# Solution key: Turnovers of an acid that can be lost by carbocation trapping

## Problem

During post-exposure bake, a model resist loses its protecting groups by acid-catalysed ester cleavage. The polymer ester is $\mathrm{P{-}CO_2R}$, where R is a tertiary adamantyl group. The acid is the ion pair $\mathrm{H^+A^-}$, and $\mathrm{XOH}$ is a neutral hydroxyl group in the film. The steps are

$$\mathrm{P{-}CO_2R + H^+ \rightarrow P{-}CO_2H + R^+}\qquad\text{(cleavage)}$$

$$\mathrm{R^+ + XOH \rightarrow ROX + H^+}\qquad\text{(proton returned)}$$

$$\mathrm{R^+ + A^- \rightarrow RA}\qquad\text{(acid destroyed)}$$

The cation is taken to have no easy elimination path, and the model gives elimination zero rate. The following premises hold.

- Uncleaved sites are abundant: a live acid causes cleavages as a Poisson process of constant rate $r$. The rate counts completed cleavages, not unsuccessful encounters.
- A cation is captured by its own counterion with first-order rate constant $k_A$, or by a hydroxyl group with pseudo-first-order rate constant $k_S$. Both captures are irreversible during the bake, and $k_A>0$.
- The cation's lifetime is neglected against the interval between cleavages. Fates of successive cations are independent of each other and of the cleavage times.
- There is no other loss or gain of acid.

A turnover is one cleavage, and the cleavage whose cation destroys the acid is included. Let $N$ be the number of turnovers in the whole life of one acid, and $N(t)$ the number up to time $t$, with $N(0)=0$.

**(a)** Find the probability $q$ that a cleavage fails to regenerate the proton. *(3 marks)*

**(b)** By counting trials, find the distribution, mean and variance of $N$, and the mean of $N(t)$. *(8 marks)*

**(c)** Obtain the same results independently from rate equations for the probabilities. Find also the variance of $N(t)$. *(9 marks)*

**(d)** Evaluate the results for the model parameters given below. *(4 marks)*

**(e)** State what each route assumes. *(3 marks)*

## Part (a): the failure probability

The probability that a cation is still free at time $s$ after its formation is $e^{-(k_A+k_S)s}$. Capture by the counterion in the interval $ds$ then has probability $k_A\,ds$. Hence

$$q=\int_0^\infty k_A e^{-(k_A+k_S)s}\,ds=\frac{k_A}{k_A+k_S}.$$

Capture by $\mathrm{XOH}$ also traps the cation, but it releases a proton and so preserves the catalyst. Capture by $\mathrm{A^-}$ releases none. Adding the cleavage and counterion-capture steps gives

$$\mathrm{P{-}CO_2R + H^+A^- \rightarrow P{-}CO_2H + RA}.$$

The fatal event therefore deprotects one site and consumes one acid, so $N\ge 1$.

*Marks: 1 for the survival factor, 1 for the integral, 1 for identifying the capture that destroys the acid.*

## Part (b): first derivation, by counting trials

### Lifetime distribution

For $N=n$, the first $n-1$ cleavages must return the proton and the $n$-th must fail to do so. Independence of the fates gives

$$P(N=n)=(1-q)^{n-1}q,\qquad n=1,2,3,\dots$$

This is the geometric distribution that starts at one. For $q=1$ the factor with exponent zero is read as 1, and $N=1$ with certainty.

### Mean and variance

The event $N\ge j$ requires the first $j-1$ cleavages to return the proton, so

$$P(N\ge j)=(1-q)^{j-1}.$$

Since $N$ equals the number of integers $j$ with $1\le j\le N$, its mean is the sum of these probabilities:

$$\langle N\rangle=\sum_{j=1}^{\infty}(1-q)^{j-1}=\frac1q.$$

For the second moment use $N(N-1)/2=\sum_{j=1}^{N}(j-1)$. Averaging gives

$$\langle N(N-1)\rangle=2\sum_{j=1}^{\infty}(j-1)(1-q)^{j-1}.$$

With $p=1-q$, differentiation of $\sum_{k\ge0}p^k=1/(1-p)$ followed by multiplication by $p$ yields $\sum_{k\ge0}kp^k=p/(1-p)^2$. Therefore

$$\langle N(N-1)\rangle=\frac{2(1-q)}{q^2},$$

and

$$\operatorname{Var}N=\langle N(N-1)\rangle+\langle N\rangle-\langle N\rangle^2
=\frac{2(1-q)+q-1}{q^2}=\frac{1-q}{q^2}.$$

### Mean after a finite time

Let a Poisson clock tick at rate $r$. While the acid lives, each tick is a cleavage. After its death, let the clock continue without chemical effect. The number of ticks $M(t)$ then has the distribution

$$P(M(t)=m)=e^{-rt}\frac{(rt)^m}{m!},$$

and it is independent of the fates that determine $N$. The number of actual cleavages is

$$N(t)=\min\bigl(N,M(t)\bigr).$$

If $M(t)=m$, the conditional mean contains the first $m$ terms of the sum used above:

$$\langle \min(N,m)\rangle=\sum_{j=1}^{m}(1-q)^{j-1}=\frac{1-(1-q)^m}{q}.$$

The Poisson average of the power is

$$\sum_{m=0}^{\infty}e^{-rt}\frac{(rt)^m}{m!}(1-q)^m=e^{-rt}e^{(1-q)rt}=e^{-qrt}.$$

It follows that

$$\boxed{\langle N(t)\rangle=\frac{1-e^{-qrt}}{q}}$$

*Marks: 2 for the distribution, 1 for the mean, 2 for the variance, 1 for the minimum of two counts, 2 for the Poisson average.*

## Part (c): second derivation, by rate equations

### Equations for live and dead acids

Let $a_n(t)$ be the probability that the acid is alive after $n$ turnovers, and $d_n(t)$ the probability that it has been destroyed after $n$ turnovers. A live acid leaves its state at total rate $r$. It passes to the next live state at rate $(1-q)r$ and to the next dead state at rate $qr$. Thus

$$\frac{da_n}{dt}=-ra_n+(1-q)ra_{n-1},\qquad \frac{dd_n}{dt}=qra_{n-1},$$

with $a_{-1}=0$, $a_0(0)=1$, and all other initial probabilities zero.

Define $A(z,t)=\sum_n a_nz^n$, $D(z,t)=\sum_n d_nz^n$ and

$$w=1-(1-q)z.$$

Multiplying the rate equations by $z^n$ and summing gives

$$\frac{\partial A}{\partial t}=-rwA,\qquad \frac{\partial D}{\partial t}=qrzA.$$

The initial conditions are $A=1$ and $D=0$. Integration gives

$$A=e^{-rwt},\qquad D=\frac{qz}{w}\left(1-e^{-rwt}\right).$$

The generating function for $N(t)$, whether the acid is alive or dead, is $G=A+D$. Since $w-qz=1-z$,

$$G(z,t)=\frac{qz+(1-z)e^{-rwt}}{w}.$$

At $z=1$, $w=q$ and $G=1$, so probability is conserved. The probability of survival is $A(1,t)=e^{-qrt}$.

### Lifetime distribution

For $|z|\le1$ the real part of $w$ is at least $q$, which is positive. The exponential therefore vanishes as $t\to\infty$, leaving

$$G_\infty(z)=\frac{qz}{1-(1-q)z}=\sum_{n=1}^{\infty}q(1-q)^{n-1}z^n.$$

The coefficient of $z^n$ is $P(N=n)$, so the geometric law follows. The first two derivatives are

$$G_\infty'(z)=\frac{q}{w^2},\qquad G_\infty''(z)=\frac{2q(1-q)}{w^3}.$$

At $z=1$ they give $\langle N\rangle=1/q$ and $\langle N(N-1)\rangle=2(1-q)/q^2$. Hence

$$\boxed{\langle N\rangle=\frac1q,\qquad \operatorname{Var}N=\frac{2(1-q)}{q^2}+\frac1q-\frac1{q^2}=\frac{1-q}{q^2}}$$

### Mean and variance after a finite time

In $G$, the exponential term has the factor $1-z$. When $G$ is differentiated once and $z$ is set to 1, the surviving contribution of that term is $-e^{-qrt}/q$. The other term contributes $1/q$. Thus

$$\langle N(t)\rangle=\left.\frac{\partial G}{\partial z}\right|_{z=1}=\frac{1-e^{-qrt}}{q},$$

in agreement with the first derivation.

For the second derivative, the product rule gives

$$\left.\frac{\partial^2G}{\partial z^2}\right|_{z=1}
=\frac{2(1-q)}{q^2}-2\left.\frac{\partial}{\partial z}\left(\frac{e^{-rwt}}{w}\right)\right|_{z=1}.$$

Because $\partial w/\partial z=-(1-q)$,

$$\left.\frac{\partial}{\partial z}\left(\frac{e^{-rwt}}{w}\right)\right|_{z=1}
=(1-q)e^{-qrt}\left(\frac{rt}{q}+\frac1{q^2}\right).$$

With $x=qrt$ and $\mu=\langle N(t)\rangle$, the variance is therefore

$$\operatorname{Var}N(t)=\frac{2(1-q)}{q^2}\left[1-(1+x)e^{-x}\right]+\mu-\mu^2.$$

As $t\to\infty$, the bracket tends to 1 and $\mu$ to $1/q$, which returns the lifetime variance.

*Marks: 2 for the rate equations, 2 for solving them, 2 for the lifetime law and its moments, 1 for the finite-time mean, 2 for the finite-time variance.*

## Part (d): numerical evaluation

Take the assumed rate constants $k_A=$ 10⁷ s⁻¹ and $k_S=$ 4 × 10⁸ s⁻¹, and an assumed cleavage rate $r=$ 1 s⁻¹. The results below belong to this model.

The failure probability is $q=$ 0.0244. The mean number of lifetime turnovers is 41, with standard deviation 40.5. The mean cation lifetime $1/(k_A+k_S)$ is less than one millionth of the mean interval $1/r$, consistent with the premise of a short-lived cation.

For three bake times the formulas give:

| Bake time (s) | Survival probability | Mean turnovers | Standard deviation | Mean without acid loss, $rt$ |
|---:|---:|---:|---:|---:|
| 20 | 0.614 | 15.8 | 7.01 | 20 |
| 60 | 0.231 | 31.5 | 21.2 | 60 |
| 180 | 0.0124 | 40.5 | 38.2 | 180 |

The last column is the limit $q\to0$ at fixed $t$, since $(1-e^{-qrt})/q\to rt$.

The mean number of turnovers $\langle N(t)\rangle$ is plotted against bake time on logarithmic axes, with $q=$ 0.0244 and $r=$ 1 s⁻¹ held fixed. At short times it follows the loss-free line $rt$; later it bends away and levels off at the lifetime mean $1/q=$ 41.

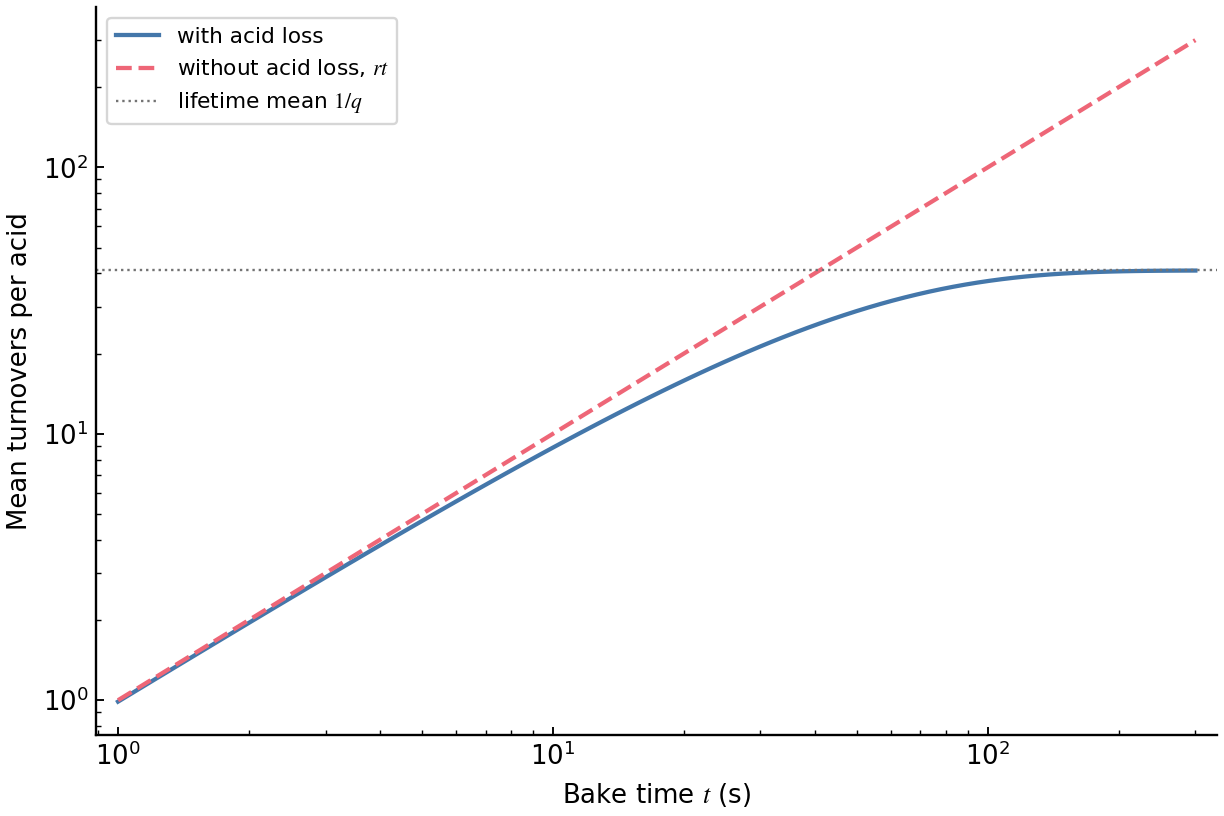

Half of the mean lifetime turnovers have occurred when $1-e^{-qrt}=1/2$, or

$$t_{1/2}=\frac{\ln2}{qr}.$$

Here $t_{1/2}=$ 28.4 s.

The ratio $P(N=n+1)/P(N=n)=1-q$ is less than 1. The most probable lifetime count is therefore a single turnover, although the mean is 41.

For $K$ acids that act independently, means and variances add. The total lifetime count has relative standard deviation

$$\frac{\sqrt{K(1-q)/q^2}}{K/q}=\sqrt{\frac{1-q}{K}}.$$

For an assumed group of 25 acids, this is 19.8 percent.

*Marks: 1 for the lifetime values, 2 for the table, 1 for the half-time.*

## Part (e): what each route assumes

**Counting trials.** The lifetime law needs a constant failure probability $q>0$, independent fates, and an unlimited sequence of possible cleavages. It does not need the times between cleavages. The finite-time mean needs two further premises: the clock is Poisson with rate $r$, and its ticks are independent of the fates. These permit the separate averages over $N$ and $M(t)$.

**Rate equations.** This route assumes from the start that the next transition depends on the present state alone, with constant rates $(1-q)r$ and $qr$. The lifetime law then follows as the long-time limit, with $qr>0$. Neither the product of successive fate probabilities nor a Poisson count is inserted.

**Both routes.** Sites remain abundant, the cation's lifetime is neglected, and counterion capture is the sole loss of acid. Both also count the fatal cleavage. If that cleavage were excluded, the lifetime count would be $N-1$, with mean $(1-q)/q$ and unchanged variance $(1-q)/q^2$.

*Marks: 1 for each route and 1 for the shared premises.*